# Appendix. Response of the current through a single donor level

## Model and steady state

A transistor with one P donor in Si is modelled by a single spin orbital of energy $\varepsilon_0$ and annihilation operator $d$, tunnel-coupled to two reservoirs $\alpha=L,R$. The model excludes other donor states, including the opposite spin, and all interactions. The reservoirs have Fermi functions $f_\alpha$, temperature $T$ and chemical potentials $\mu_{L,R}=\pm eV/2$, with $e>0$. They give the level energy widths $\Gamma_\alpha$, taken independent of energy, bias and gate voltage, and $\Gamma=\Gamma_L+\Gamma_R$. The current $I$ is positive when electrons flow from left to right.

The propagators joining the two branches of the closed time path are $G^<(t)=(i/\hbar)\langle d^\dagger(0)d(t)\rangle$ and $G^>(t)=-(i/\hbar)\langle d(t)d^\dagger(0)\rangle$, transformed with $\int dt\,e^{iEt/\hbar}$. Integrating out the reservoirs gives

$$\Sigma_\alpha^<=i\Gamma_\alpha f_\alpha,\qquad \Sigma_\alpha^>=-i\Gamma_\alpha(1-f_\alpha),\qquad G^{R,A}=\frac{1}{E-\varepsilon_0\pm i\Gamma/2},$$

where the superscripts $R,A$ mean retarded and advanced. In the steady state the Keldysh equation $G^\lessgtr=G^R(\Sigma_L^\lessgtr+\Sigma_R^\lessgtr)G^A$ yields $G^<=iAf$ and $G^>=-iA(1-f)$, with

$$A=\frac{\Gamma}{(E-\varepsilon_0)^2+\Gamma^2/4},\qquad f=\frac{\Gamma_Lf_L+\Gamma_Rf_R}{\Gamma}.\tag{1}$$

The Meir–Wingreen formula counts entries minus exits at the left barrier. Its integrand is $\Gamma_LA(f_L-f)$, so

$$I=\frac eh\int dE\,(\Sigma_L^<G^>-\Sigma_L^>G^<)=\frac eh\int dE\,\frac{\Gamma_L\Gamma_R\,(f_L-f_R)}{(E-\varepsilon_0)^2+\Gamma^2/4}.\tag{2}$$

Define $n_\alpha=\int dE\,Af_\alpha/2\pi$ and the spectral weight in the bias window, $W=n_L-n_R$. The current and the occupation $n=\langle d^\dagger d\rangle$ become

$$I=\frac e\hbar\,\gamma W,\qquad \gamma=\frac{\Gamma_L\Gamma_R}{\Gamma},\qquad n=\frac{\Gamma_Ln_L+\Gamma_Rn_R}{\Gamma}.\tag{3}$$

At $T=0$,

$$n_\alpha=\frac12+\frac1\pi\arctan\frac{2(\mu_\alpha-\varepsilon_0)}{\Gamma}.\tag{4}$$

For $\varepsilon_0=0$, $A$ is even and $f_L(E)=1-f_R(-E)$. Hence $n_L+n_R=1$ and, at any temperature,

$$n=\frac12+\frac{\Gamma_L-\Gamma_R}{2\Gamma}\,W.\tag{5}$$

## Question

Assume model widths $\Gamma_L$ = 0.03 meV and $\Gamma_R$ = 0.01 meV. At $V$ = 1 mV, $\varepsilon_0=0$ and $T=0$, the model has $W$ = 0.975, $n$ = 0.744 and current $I_0$ = 1.78 nA. How do $I$ and $n$ respond to each of the following changes, made separately?

- (a) $\Gamma_R$ is doubled.
- (b) $\Gamma_L$ is doubled.
- (c) The bias is doubled.
- (d) The gate raises the level to $\mu_L$.
- (e) The reservoirs are warmed to 4 K.
- (f) The bias is reversed.

## Reasoning

Since $eV/\Gamma$ = 25, we estimate with a sharp level, $n_\alpha\approx f_\alpha(\varepsilon_0)$. The starting point then has $W\approx1$ and $n\approx\Gamma_L/\Gamma$. The barriers add in series, $1/\gamma=1/\Gamma_L+1/\Gamma_R$.

**(a)** The exit is the bottleneck. Opening it multiplies the current by $2\Gamma/(\Gamma+\Gamma_R)$ and drains the level to $n\approx\Gamma_L/(\Gamma+\Gamma_R)$.

**(b)** Opening the entrance gives the smaller gain $2\Gamma/(\Gamma+\Gamma_L)$ and fills the level to $n\approx2\Gamma_L/(\Gamma+\Gamma_L)$.

**(c)** A sharp level already lies wholly inside the window, so any gain comes from the Lorentzian tails. Expanding (4) gives $1-W\approx2\Gamma/(\pi eV)$. Doubling the bias halves this loss, and the current rises by the fraction $\Gamma/(\pi eV)$. By (5), $n$ rises too.

**(d)** Half of the resonance now lies above $\mu_L$. Current and occupation both fall to about half.

**(e)** A Fermi function is a thermal average of step functions, so

$$W(T)=\int\frac{du\;W_{T=0}(\varepsilon_0+u)}{4k_BT\cosh^2(u/2k_BT)}.\tag{6}$$

The window holds the most weight when the level is centred, so this average lowers the current. A sharp level gives $W\approx\tanh(eV/4k_BT)$, and by (5) $n$ moves toward 1/2.

**(f)** Exchanging $f_L$ and $f_R$ reverses $W$. The current changes sign and keeps its magnitude despite the unequal barriers. By (5), $n$ becomes $1-n$: the bottleneck is now the entrance.

## Calculation

The calculated columns follow from (3) and (4), with (6) integrated numerically for (e).

| Change | $I/I_0$, estimated | $I/I_0$, calculated | $n$, sharp level | $n$, calculated |
|---|---|---|---|---|
| none | 1 | 1 | 0.750 | 0.744 |
| (a) $\Gamma_R$ doubled | 1.600 | 1.590 | 0.600 | 0.597 |
| (b) $\Gamma_L$ doubled | 1.143 | 1.121 | 0.857 | 0.841 |
| (c) $V$ doubled | 1.013 | 1.013 | 0.750 | 0.747 |
| (d) $\varepsilon_0=\mu_L$ | 1/2 | 0.507 | 0.375 | 0.377 |
| (e) warmed | 0.620 | 0.620 | 0.655 | 0.651 |
| (f) $V$ reversed | −1 | −1 | 0.250 | 0.256 |

Each predicted sign is confirmed. The largest relative error of an estimated current is 2.0 %, in (b). In (a) and (b) the estimate is too high because the broadened level loses weight from the window.

## Change (b) at lower bias

This loss of weight can outweigh the gain in $\gamma$. For $\varepsilon_0=0$, $T=0$ and $V>0$, (4) gives $W=2\theta/\pi$ with $\theta=\arctan(eV/\Gamma)$. Differentiating (3),

$$\frac{\partial\ln I}{\partial\ln\Gamma_L}=\frac{\Gamma_R-s\,\Gamma_L}{\Gamma},\qquad s=\frac{\sin2\theta}{2\theta}.\tag{7}$$

As the bias grows, $s$ falls monotonically from 1 to 0. For $\Gamma_L>\Gamma_R$ the response therefore changes sign once, at $s=\Gamma_R/\Gamma_L$, which here means $V$ = 0.0869 mV. Below this bias, opening the entrance reduces the current.

For $eV\ll\Gamma$,

$$I=\frac{e^2V}{h}\,\frac{4\Gamma_L\Gamma_R}{\Gamma^2},$$

which is largest for equal widths. Doubling $\Gamma_L$ increases the mismatch and should multiply the current by $2\Gamma^2/(\Gamma+\Gamma_L)^2$ = 0.653. At $V$ = 0.01 mV, (3) and (4) give 0.662. The same change of barrier thus raises the model's current by 12 % at 1 mV and lowers it by 34 % at 0.01 mV.

The bias $V$ is varied in the figure, which shows the factor by which doubling one width multiplies the current, starting from $\Gamma_L$ = 0.03 meV and $\Gamma_R$ = 0.01 meV at $\varepsilon_0=0$ and $T=0$. For (b) the factor climbs from the low-bias limit 0.653 to the sharp-level estimate 1.143, and it crosses 1 above the 0.0869 mV found from (7), which holds for an infinitesimal change. For (a), which reduces the mismatch, it exceeds 1 at every bias.

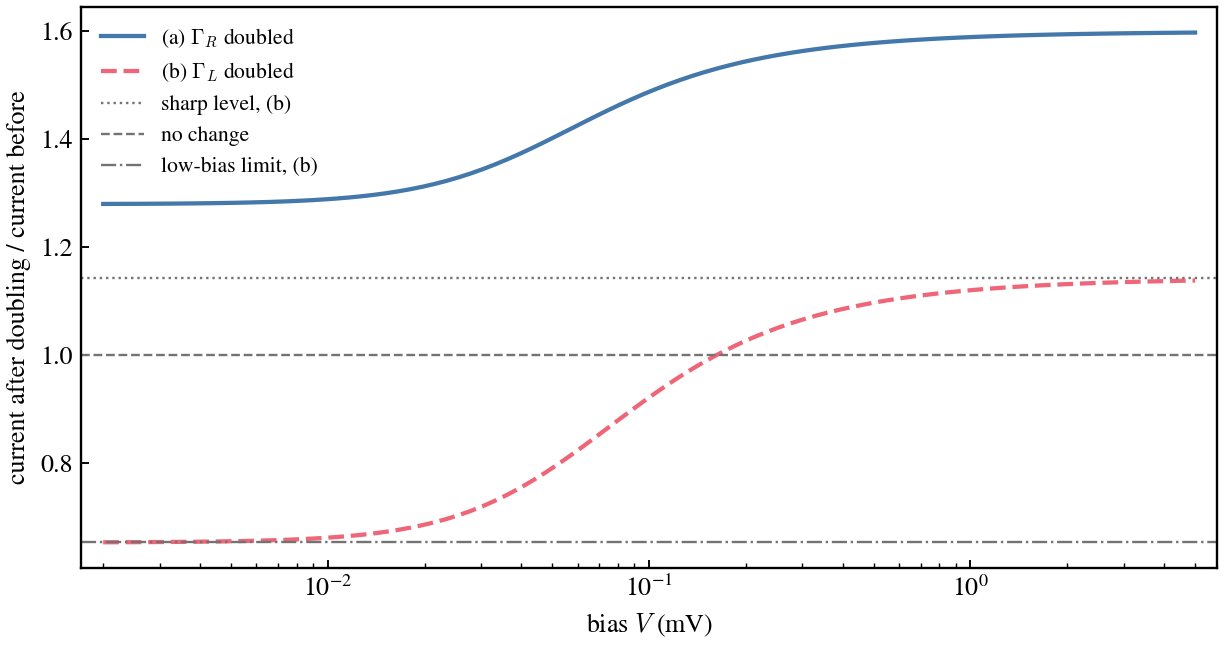

